### Problem 1: Two chips that warm each other

**Lecturer:** Let $\theta_i$ be the steady temperature rise of chip $i$ above a common ambient, and $P_i$ the heat it generates. Each chip is isothermal. Chips 1 and 2 have constant conductances $g_1,g_2>0$ to ambient and $k>0$ between them. Neither rise may exceed $D>0$. Find the largest total power.

**Solution.**

**Lecturer:** The heat balances are

$$P_1=g_1\theta_1+k(\theta_1-\theta_2),\qquad P_2=g_2\theta_2+k(\theta_2-\theta_1).$$

Add them, and the exchange term cancels:

$$P_1+P_2=g_1\theta_1+g_2\theta_2\le D(g_1+g_2).$$

Equality holds at $\theta_1=\theta_2=D$, where $P_1=g_1D$ and $P_2=g_2D$.

**Student:** Why not switch chip 2 off? Chip 1 could then shed heat to it and take more power.

**Lecturer:** Chip 1 does gain, but the sum falls. With $P_2=0$ the second balance gives $\theta_2=kD/(g_2+k)$ when $\theta_1=D$. The total is then below the maximum by

$$g_2(D-\theta_2)=\frac{g_2^2}{g_2+k}\,D>0.$$

**Student:** And where is the resistance matrix in this?

**Lecturer:** Define $R$ by $\theta=RP$. The balances read $P=G\theta$ with

$$G=R^{-1}=\begin{pmatrix}g_1+k&-k\\-k&g_2+k\end{pmatrix}.$$

The sum of all entries of $G$ is $g_1+g_2$, so the maximum is $D$ times that sum.

### Problem 2: Can a chip at the limit need cooling power?

**Lecturer:** Now take any finite network of chips and unpowered internal nodes, such as pieces of a lid. The conductances $g_{ab}=g_{ba}\ge0$ and the ambient links $g_{a0}\ge0$ are constant, and every node has a path of positive conductances to ambient. Each chip is its own node. Show that $R$ has a symmetric inverse, and that holding every chip at $D$ requires no negative power.

**Solution.**

**Student:** Start with the inverse. Why should it exist?

**Lecturer:** Write the balances of all nodes as $q=L\theta$, where $q_a$ is the heat injected at node $a$. The matrix $L$ is symmetric, and

$$\theta^{T}L\theta=\sum_{a<b}g_{ab}(\theta_a-\theta_b)^2+\sum_a g_{a0}\theta_a^2 .$$

This vanishes only if the rise is constant along every path and zero at its ambient end, so only for $\theta=0$. Hence $L$ is positive definite, and so is $L^{-1}$. Its block for the chips is $R$, which is therefore symmetric, positive definite and invertible. Its inverse $G=R^{-1}$ is symmetric too.

**Student:** But a chip surrounded by hot neighbours might have to be refrigerated to stay at $D$.

**Lecturer:** That would need a neighbour hotter than $D$. The other chips are at $D$, so the neighbour would be an internal node. Suppose the largest internal rise is $M>D$. At a node $a$ with that rise, no heat is injected, so

$$\sum_b g_{ab}(M-\theta_b)+g_{a0}M=0 .$$

No term is negative, so each is zero. Every neighbour of $a$ then also has rise $M$, which makes it internal, and $a$ has no ambient link. Repeat this along a path to ambient: its last node has rise $M$ and a positive ambient link, a contradiction. So no internal node exceeds $D$, and chip $i$ needs

$$p_i=\sum_b g_{ib}(D-\theta_b)+g_{i0}D\ge0 .$$

These powers are the components of $R^{-1}(D,\dots,D)^T$.

**Student:** Does it matter that the limit is common?

**Lecturer:** Yes. In Problem 1, give the chips separate limits $D_1$ and $D_2$. Holding both at their limits takes $P_2=(g_2+k)D_2-kD_1$, which is negative if $D_2<kD_1/(g_2+k)$.

### Problem 3: The bound for any number of chips

**Lecturer:** For the network of Problem 2, maximize $\sum_iP_i$ subject to $\theta_i\le D$ and $P_i\ge0$ for every chip.

**Solution.**

**Lecturer:** Let $c_j=\sum_iG_{ij}$ be the column sums of $G$. Then

$$\sum_iP_i=\sum_{i,j}G_{ij}\theta_j=\sum_jc_j\theta_j .$$

**Student:** You cannot replace $\theta_j$ by $D$ yet. A negative $c_j$ would reverse the inequality.

**Lecturer:** Symmetry settles the sign. The column sum equals the row sum, and the row sum is $c_j=p_j/D\ge0$ by Problem 2. Therefore

$$\boxed{\;\sum_iP_i\le D\sum_{i,j}(R^{-1})_{ij}\;}$$

Setting every $\theta_j=D$ gives equality, and the powers $p_j=Dc_j$ that this takes are nonnegative, so the allocation is allowed.

**Student:** Could another allocation tie with it?

**Lecturer:** The shortfall of any allocation is $\sum_jc_j(D-\theta_j)$. If all $c_j$ are positive, it vanishes only when every chip is at $D$.

### Problem 4: Four chiplets on an evenly cooled lid

**Lecturer:** Four identical chiplets sit at the corners of one rectangular lid. Model the lid as four corner nodes: 1 front left, 2 front right, 3 back left, 4 back right. Each chiplet reaches its corner through a resistance $r$, and each corner reaches ambient through a conductance $h$. Conductances $g_x$ join corners 1–2 and 3–4, and $g_y$ join 1–3 and 2–4. The allowed rise is $D=$ 60 K. The assumed model values are $r=$ 0.1 K/W, $h=$ 1 W/K, $g_x=$ 2 W/K and $g_y=$ 1 W/K. Find the best allocation.

**Solution.**

**Lecturer:** Let $u$ be the vector of corner rises. Each chiplet's heat enters its corner, so $P=Ku$ with

$$K=\begin{pmatrix}s&-g_x&-g_y&0\\-g_x&s&0&-g_y\\-g_y&0&s&-g_x\\0&-g_y&-g_x&s\end{pmatrix},\qquad s=h+g_x+g_y .$$

The chiplet rises are $\theta=u+rP$, so $R=K^{-1}+rI$. With $\mathbf 1=(1,1,1,1)^T$, every row of $K$ sums to $h$. Hence $K\mathbf 1=h\mathbf 1$ and $R\mathbf 1=(r+1/h)\mathbf 1$, which gives

$$p_i=\frac{D}{r+1/h},\qquad \sum_ip_i=\frac{4D}{r+1/h}.$$

That is 54.5 W per chiplet and 218 W in total.

**Student:** The lateral conductances dropped out. Does spreading in the lid do nothing?

**Lecturer:** At this optimum all corners have the same rise, so no heat flows between them. Spreading does enter if chiplet 1 runs alone. The four sign patterns $(1,\pm1,\pm1,1)$ with equal signs and $(1,\pm1,\mp1,-1)$ are eigenvectors of $K$, and they give

$$R_{11}=r+\frac14\left[\frac1h+\frac1{h+2g_x}+\frac1{h+2g_y}+\frac1{h+2g_x+2g_y}\right].$$

Alone, chiplet 1 may take $D/R_{11}=$ 116 W. This is more than its share in the optimum, but less than the total of the four.

### Problem 5: One corner is cooled poorly

**Lecturer:** Keep everything from Problem 4, but lower the ambient conductance of corner 4 to an assumed $h_4=$ 0.4 W/K. Find the best allocation and compare it with equal powers.

**Solution.**

**Student:** The chiplets are identical. Surely equal powers remain the natural choice?

**Lecturer:** Identical chiplets no longer mean equal row sums of $R$. Replace the last diagonal entry of $K$ by $h_4+g_x+g_y$, and evaluate $p=D\,(K^{-1}+rI)^{-1}\mathbf 1$:

| Chiplet | Power at rise $D$ (W) |
|---|---|
| 1 | 54.0 |
| 2 | 52.7 |
| 3 | 50.9 |
| 4 | 29.4 |
| Total | 187 |

An energy balance checks the table. Corner $i$ has rise $D-rp_i$, and the heat leaving all corners, $\sum_ih_i(D-rp_i)$ with $h_1=h_2=h_3=h$, equals the total.

With equal powers $P$, the rises are $P$ times the row sums of $R$. Row 4 has the largest sum, so chiplet 4 reaches the limit first, and the total stops at

$$\frac{4D}{\sum_jR_{4j}}=\text{167 W}.$$

Equal temperatures thus allow 11.9 percent more power than equal powers.

**Student:** Then go further. Switch off the badly cooled chiplet and run the other three at the limit.

**Lecturer:** Set $P_4=0$ and $\theta_1=\theta_2=\theta_3=D$. The fourth row of $P=G\theta$ becomes

$$0=c_4D-G_{44}(D-\theta_4),\qquad\text{so}\qquad D-\theta_4=\frac{c_4D}{G_{44}} .$$

By Problem 3 the shortfall is

$$c_4(D-\theta_4)=\frac{c_4^2}{G_{44}}\,D=\text{6.20 W}.$$

The total is then 181 W. In this model that beats equal powers, but it stays below the equal-temperature total of 187 W. Chiplet 4 should run at its reduced power, with all four chiplets at the common limit.

The comparison of the three allocations can be repeated for other values of $h_4$: the plot shows their total powers with $D=$ 60 K, $r=$ 0.1 K/W, $h=$ 1 W/K, $g_x=$ 2 W/K and $g_y=$ 1 W/K held fixed. Switching chiplet 4 off beats equal powers only when its corner is cooled poorly enough, and it always stays below equal temperatures. Equal powers catch up with equal temperatures only at $h_4=h$, where the four corners are alike again.

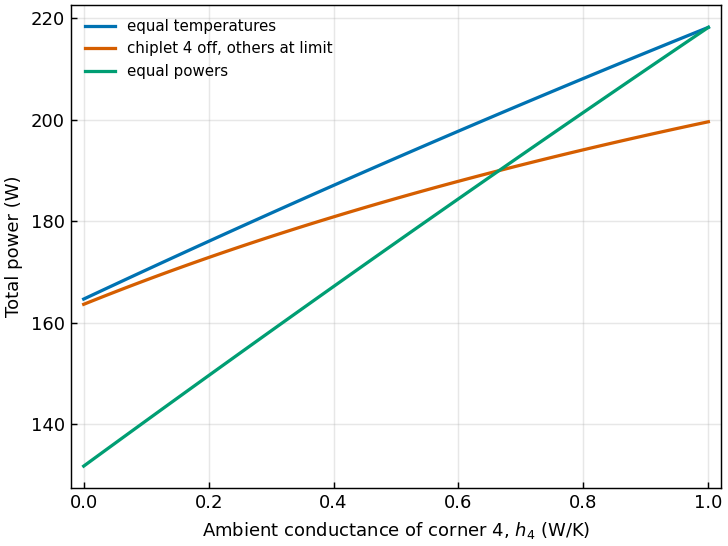

